## Appendix. Upper bound on the image log-slope from the band limit

### Problem

A projection system works in vacuum at the wavelength $\lambda = 13.5$ nm with the image-side numerical aperture $\mathrm{NA} = 0.55$. Its image is described by the following model.

- The field $E$ is a scalar and the intensity is $I=|E|^2$. The illuminating plane wave has unit amplitude, so $E$ and $I$ are pure numbers.
- The mask is thin: it multiplies the illuminating wave by a complex transmission. All lengths and wavenumbers are referred to the image plane.
- The pupil is circular. It passes the plane waves whose transverse wavevector has a magnitude of at most $k=2\pi\,\mathrm{NA}/\lambda$, the rim included. The image field is an absolutely convergent sum or integral of these waves.
- $I_{\max}$ is the least upper bound of the intensity over the whole image plane.
- An edge forms where the product of dose and intensity equals a fixed threshold. At the nominal dose it lies at 35 percent of the peak, that is, at $I=tI_{\max}$ with $t=0.35$.

With $x$ measured normal to the edge, the image log-slope at a point where $I>0$ is

$$
S=\left|\frac{\partial \ln I}{\partial x}\right| .
$$

**(a)** Derive an upper bound on $S$ in terms of $\lambda$, $\mathrm{NA}$ and $I/I_{\max}$ that holds for every mask.

**(b)** Evaluate the bound at the edge. Find the highest relative threshold at which it permits a log-slope of $S_0=1\ \mathrm{nm^{-1}}$.

**(c)** Find the least width of a bright feature that reaches $I_{\max}$, the least width of a dark feature that reaches zero, and the least displacement of the edge when the dose rises by the fraction $\delta=0.05$.

**(d)** Take the system in focus, free of aberrations and with unit pupil transmission. Calculate $S$ at the edge for three gratings, each with two zones of equal width per period:

- grating A, with transmissions $+1$ and $-1$ and pitch $\lambda/\mathrm{NA}$, at normal incidence;
- grating B, with transmissions $1$ and $0$ and pitch $\pi/k$, half that of grating A, lit by a wave of transverse wavenumber $-k$ along $x$;
- grating C, with transmissions $1$ and $0$ and pitch $p_C=26$ nm, at normal incidence.

**(e)** Use the image of grating C to decide whether $I_{\max}$ in the bound may be replaced by the height of the nearest local maximum.

### Solution

#### (a) Derivation of the bound

**The band limit.** Along a line parallel to the $x$ axis the field is

$$
E(x)=\sum_j a_j\,e^{ik_jx},\qquad |k_j|\le k ,
$$

with an integral in place of the sum if the spectrum is continuous. The mask, the direction of illumination, defocus and aberrations determine the amplitudes $a_j$ and which wavenumbers occur, while the pupil sets the limit $k$. The intensity is

$$
I(x)=\sum_{j,l}a_j\,a_l^{*}\,e^{i(k_j-k_l)x} .
$$

Each of its wavenumbers $q=k_j-k_l$ therefore satisfies

$$
|q|\le\sigma,\qquad \sigma=2k=\frac{4\pi\,\mathrm{NA}}{\lambda}. \tag{1}
$$

In cycles per unit length, the spatial frequencies of the intensity extend up to $\sigma/(2\pi)$, which is twice $\mathrm{NA}/\lambda$.

**An interpolation formula.** The band limit allows the derivative of a function to be expressed through values of the function itself. Fix an angle $\alpha$ with $0<\alpha<\pi$ and define, for $-1\le u\le1$,

$$
h(u)=(\cos\alpha+iu\sin\alpha)\,e^{-i\alpha u}.
$$

Since $h(1)=h(-1)=1$, the periodic continuation of $h$ beyond this interval is continuous and piecewise smooth. By Dirichlet's theorem its Fourier series $\sum_n c_ne^{in\pi u}$, with $n$ running over all integers, converges to $h$ at every point of the closed interval. Write $\beta_n=\alpha+n\pi$, which is nonzero for every $n$. The imaginary part of $h(u)e^{-in\pi u}$ is odd in $u$ and integrates to zero, which leaves

$$
\begin{aligned}
c_n&=\frac12\int_{-1}^{1}\left[\cos\alpha\cos(\beta_nu)+u\sin\alpha\sin(\beta_nu)\right]du\\
&=\frac{\sin(\beta_n-\alpha)}{\beta_n}+\frac{\sin\alpha\,\sin\beta_n}{\beta_n^2}
=(-1)^n\,\frac{\sin^2\alpha}{\beta_n^2}.
\end{aligned}
$$

Multiplying the series by $e^{i\alpha u}$ gives

$$
\cos\alpha+iu\sin\alpha=\sum_n c_n\,e^{i\beta_nu}. \tag{2}
$$

At $u=1$ the left side is $e^{i\alpha}$, and on the right $e^{i\beta_n}=(-1)^ne^{i\alpha}$. Because $(-1)^nc_n=|c_n|$, it follows that

$$
\sum_n|c_n|=1. \tag{3}
$$

Now put $u=q/\sigma$ in Eq. (2) and multiply by $e^{iqx}$. On the left, the factor $iq$ acts as a derivative with respect to $x$, written as a prime. On the right, each exponential shifts $x$ by $\beta_n/\sigma$. For a function $g$ that is an absolutely convergent superposition of waves with $|q|\le\sigma$, the two summations may be interchanged, and

$$
g(x)\cos\alpha+\frac{g'(x)}{\sigma}\sin\alpha=\sum_n c_n\,g\!\left(x+\frac{\beta_n}{\sigma}\right). \tag{4}
$$

Let $g$ be real, with $|g|\le M$ on the whole line. By Eq. (3) the right side of Eq. (4) is at most $M$ in magnitude. The left side is the scalar product of the vector $(g,\,g'/\sigma)$ with the unit vector $(\cos\alpha,\,\sin\alpha)$. As $\alpha$ runs from $0$ to $\pi$, with the end points included by continuity, this unit vector takes every direction up to sign. The length of $(g,\,g'/\sigma)$ is thus at most $M$:

$$
g^2+\frac{g'^2}{\sigma^2}\le M^2. \tag{5}
$$

**Application to the intensity.** The intensity lies between $0$ and $I_{\max}$. The function $g=I-I_{\max}/2$ has the same band limit as $I$ and obeys $|g|\le M$ with $M=I_{\max}/2$. Equation (5) becomes

$$
I'^2\le\sigma^2\left[\frac{I_{\max}^2}{4}-\left(I-\frac{I_{\max}}{2}\right)^2\right]=\sigma^2\,I\,(I_{\max}-I). \tag{6}
$$

Taking the square root and dividing by $I>0$ yields the bound:

$$
\boxed{\;\left|\frac{\partial\ln I}{\partial x}\right|\le\frac{4\pi\,\mathrm{NA}}{\lambda}\sqrt{\frac{I_{\max}}{I}-1}\;} \tag{7}
$$

The premises used are that $I$ is an absolutely convergent superposition of waves within the band (1), and that $0\le I\le I_{\max}$ along the whole line. Equation (7) consequently holds for every mask, defocus and aberration in the model. A sum of the intensities from several mutually incoherent source points has the same band limit, so it also obeys Eq. (7), with $I_{\max}$ the peak of the summed image.

#### (b) The bound at the edge

The band limit of the intensity is

$$
\sigma=\frac{4\pi\times 0.55}{13.5\ \mathrm{nm}}=0.5120\ \mathrm{nm^{-1}},
$$

and that of the field is $k=\sigma/2=0.2560\ \mathrm{nm^{-1}}$. At the edge, $I_{\max}/I=1/t$, and the right side of Eq. (7) takes the value

$$
S_{\max}=\sigma\sqrt{\frac1t-1}=0.5120\ \mathrm{nm^{-1}}\times 1.363=0.698\ \mathrm{nm^{-1}}. \tag{8}
$$

A log-slope $S_0$ at a relative threshold $t_0$ requires $S_0\le\sigma\sqrt{1/t_0-1}$. Solving for the threshold gives

$$
t_0\le\frac{1}{1+(S_0/\sigma)^2}=0.208.
$$

A log-slope of 1 nm⁻¹ is therefore excluded at 35 percent of the peak. It requires an edge at or below 20.8 percent of the peak.

#### (c) Feature widths and edge displacement

To integrate the bound over a finite distance, define an angle $\theta(x)$ between $0$ and $\pi/2$ by

$$
I=I_{\max}\cos^2\theta .
$$

Where $0<I<I_{\max}$, one has $I'=-2I_{\max}\theta'\sin\theta\cos\theta$ and $I(I_{\max}-I)=I_{\max}^2\sin^2\theta\cos^2\theta$. Equation (6) then reduces to $|\theta'|\le\sigma/2=k$.

Take two points with different relative intensities $t_1$ and $t_2$. By continuity, the interval between them contains a stretch on which $I/I_{\max}$ passes from one value to the other while staying strictly between them. Integrating $|\theta'|\le k$ over that stretch shows that the distance between the points obeys

$$
|x_2-x_1|\ge\frac{\left|\arccos\sqrt{t_2}-\arccos\sqrt{t_1}\right|}{k}. \tag{9}
$$

The peak corresponds to $\theta=0$, a zero of intensity to $\theta=\pi/2$, and the edge to

$$
\theta_e=\arccos\sqrt t=0.9377\ \mathrm{rad}.
$$

A bright feature that reaches $I_{\max}$ has an edge on each side of its peak, and Eq. (9) applies to both sides. Its width satisfies

$$
w_{\mathrm{bright}}\ge\frac{2\theta_e}{k}=\frac{1.8755}{0.2560\ \mathrm{nm^{-1}}}=7.33\ \mathrm{nm}.
$$

The same argument for a dark feature that reaches zero gives

$$
w_{\mathrm{dark}}\ge\frac{\pi-2\theta_e}{k}=4.95\ \mathrm{nm}.
$$

These two lower limits add up to $\pi/k=\tfrac12\lambda/\mathrm{NA}=12.27$ nm, independently of the threshold.

When the dose is multiplied by $1+\delta$, the threshold is reached at the relative intensity $t/(1+\delta)$. The corresponding angle is

$$
\theta_\delta=\arccos\sqrt{\frac{t}{1+\delta}}=0.9553\ \mathrm{rad}.
$$

By Eq. (9), the edge moves by at least $(\theta_\delta-\theta_e)/k$, which is 0.0686 nm.

#### (d) Three gratings

Consider a grating of pitch $p$ with transmissions $1$ and $0$, whose clear zone is centred on $x=0$. Its Fourier coefficients are

$$
b_m=\frac1p\int_{-p/4}^{p/4}e^{-2\pi imx/p}\,dx,\qquad b_0=\frac12,\qquad b_{\pm1}=\frac1\pi .
$$

The grating with transmissions $\pm1$ is twice this function minus one. Its zeroth order vanishes and its first orders have the amplitude $2/\pi$. For an illuminating wavenumber $k_{\mathrm{in}}$, order $m$ leaves either mask with the wavenumber $k_{\mathrm{in}}+2\pi m/p$.

**Grating A.** The pitch is $\lambda/\mathrm{NA}=24.5$ nm, so $2\pi/p=k$. The orders $\pm1$ pass at opposite edges of the pupil with equal amplitudes, and all higher orders are blocked. Hence

$$
E=\frac4\pi\cos kx,\qquad I=I_{\max}\cos^2kx ,
$$

and the log-slope is

$$
S=2k\,|\tan kx|=\sigma\sqrt{\frac{I_{\max}}{I}-1}.
$$

This fringe attains Eq. (7) at every point where $I>0$, so the bound cannot be lowered at any threshold. At the edge, $S_A=S_{\max}=0.698\ \mathrm{nm^{-1}}$. Since $\theta=kx$ between the peak at $x=0$ and the next zero, the fringe also attains the three lower limits found in part (c).

**Grating B.** Here $2\pi/p=2k$. Orders $0$ and $1$ pass at the wavenumbers $-k$ and $+k$, again at opposite edges of the pupil, but with the unequal amplitudes $b_0$ and $b_1$:

$$
E=b_0e^{-ikx}+b_1e^{ikx},\qquad I=b_0^2+b_1^2+2b_0b_1\cos\sigma x .
$$

The extreme intensities are $I_{\max}=(b_0+b_1)^2$ and $I_{\min}=(b_0-b_1)^2$. The product $(I_{\max}-I)(I-I_{\min})$ equals $4b_0^2b_1^2\sin^2\sigma x$, so that

$$
I'^2=\sigma^2(I_{\max}-I)(I-I_{\min}).
$$

Taking the square root and dividing by $I$ gives

$$
S=\sigma\sqrt{\frac{I_{\max}}{I}-1}\;\sqrt{1-\frac{I_{\min}}{I}}. \tag{10}
$$

At an edge with $I_{\min}<I<I_{\max}$, two beams from opposite pupil edges thus attain the bound if their amplitudes are equal in magnitude, and fall short of it otherwise. For grating B the ratio $I_{\min}/I_{\max}=[(\pi-2)/(\pi+2)]^2$ is 0.0493. This is below $t$, so the edge exists, and

$$
S_B=0.698\ \mathrm{nm^{-1}}\times 0.927=0.647\ \mathrm{nm^{-1}}.
$$

**Grating C.** The grating wavenumber is $\kappa=2\pi/p_C=0.2417\ \mathrm{nm^{-1}}$. Since $\kappa<k<2\kappa$, the orders $0$ and $\pm1$ pass and the others are blocked. The field is real:

$$
E=\frac12+\frac2\pi\cos\kappa x .
$$

With $S=2|E'/E|$, eliminating $x$ in favour of $E$ gives

$$
S=\frac{2\kappa}{|E|}\sqrt{\frac{4}{\pi^2}-\left(E-\frac12\right)^2}. \tag{11}
$$

The main peak lies at $x=0$, where the field is $E_0=1/2+2/\pi=1.137$. A secondary intensity maximum lies at $x=p_C/2$, where the field is $E_1=1/2-2/\pi=-0.1366$. Its relative height $(E_1/E_0)^2$ is 0.0144, which is below $t$, so it forms no edge. The edge lies on the flank of the main peak, at $E=\sqrt t\,E_0=0.6724$. There Eq. (11) gives

$$
S_C=0.440\ \mathrm{nm^{-1}}.
$$

The three results at the same relative threshold are collected below.

| Grating | Transmitted beams | Image period (nm) | $S$ at the edge (nm⁻¹) | $S/S_{\max}$ |
|---|---|---|---|---|
| A | two, equal, at opposite pupil edges | 12.3 | 0.698 | 1 |
| B | two, unequal, at opposite pupil edges | 12.3 | 0.647 | 0.927 |
| C | three, inside the pupil | 26 | 0.440 | 0.631 |

#### (e) Global and local maxima

Consider the point on the flank of the secondary maximum of grating C where the intensity is 35 percent of that maximum. The field there is $E=\sqrt t\,E_1$, which equals −0.0808, and Eq. (11) gives

$$
S=1.56\ \mathrm{nm^{-1}}.
$$

If the local maximum could stand for $I_{\max}$, the limit at this point would be the value in Eq. (8), 0.698 nm⁻¹. The log-slope is 2.23 times that value, so the replacement is not valid.

Relative to the global peak, the intensity at the same point is $t\,(E_1/E_0)^2$, or 0.00506. For this ratio Eq. (7) gives a limit of 7.18 nm⁻¹, which the image obeys. By the threshold condition of part (b), a log-slope above 0.698 nm⁻¹ at this wavelength and aperture implies that the intensity at that point is less than 35 percent of the global peak.

The bound falls steadily as $I/I_{\max}$ rises, passing $S_0=1\ \mathrm{nm^{-1}}$ at $I/I_{\max}=0.208$, in the plot of the log-slope for $\lambda=13.5$ nm and $\mathrm{NA}=0.55$. Grating A lies on the bound throughout, while grating B and the main peak of grating C, with $p_C=26$ nm, stay below it. Grating B comes close to the bound near the peak, but its log-slope drops steeply as the intensity approaches its minimum of $0.0493\,I_{\max}$.

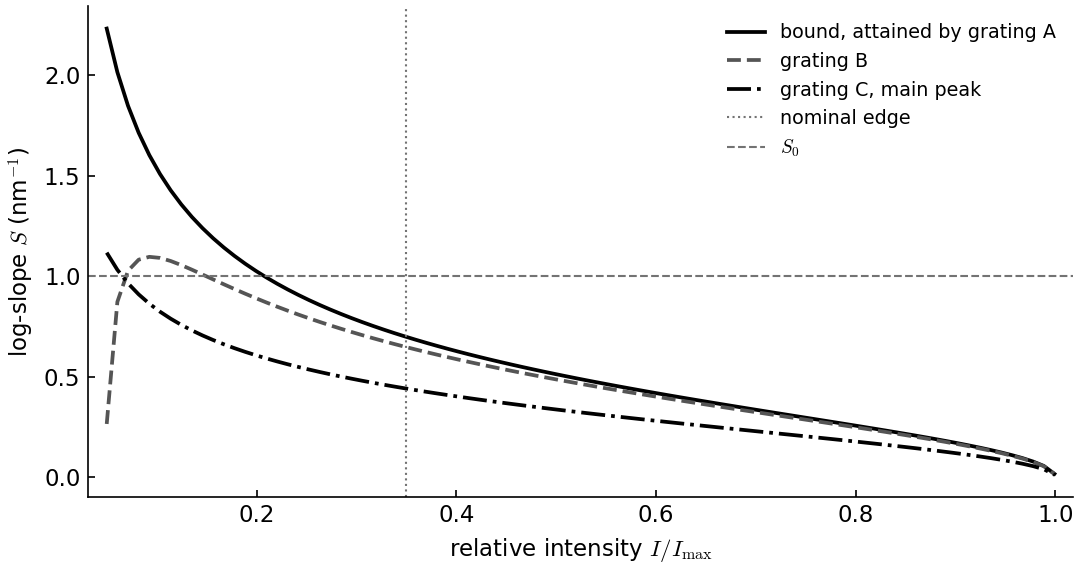

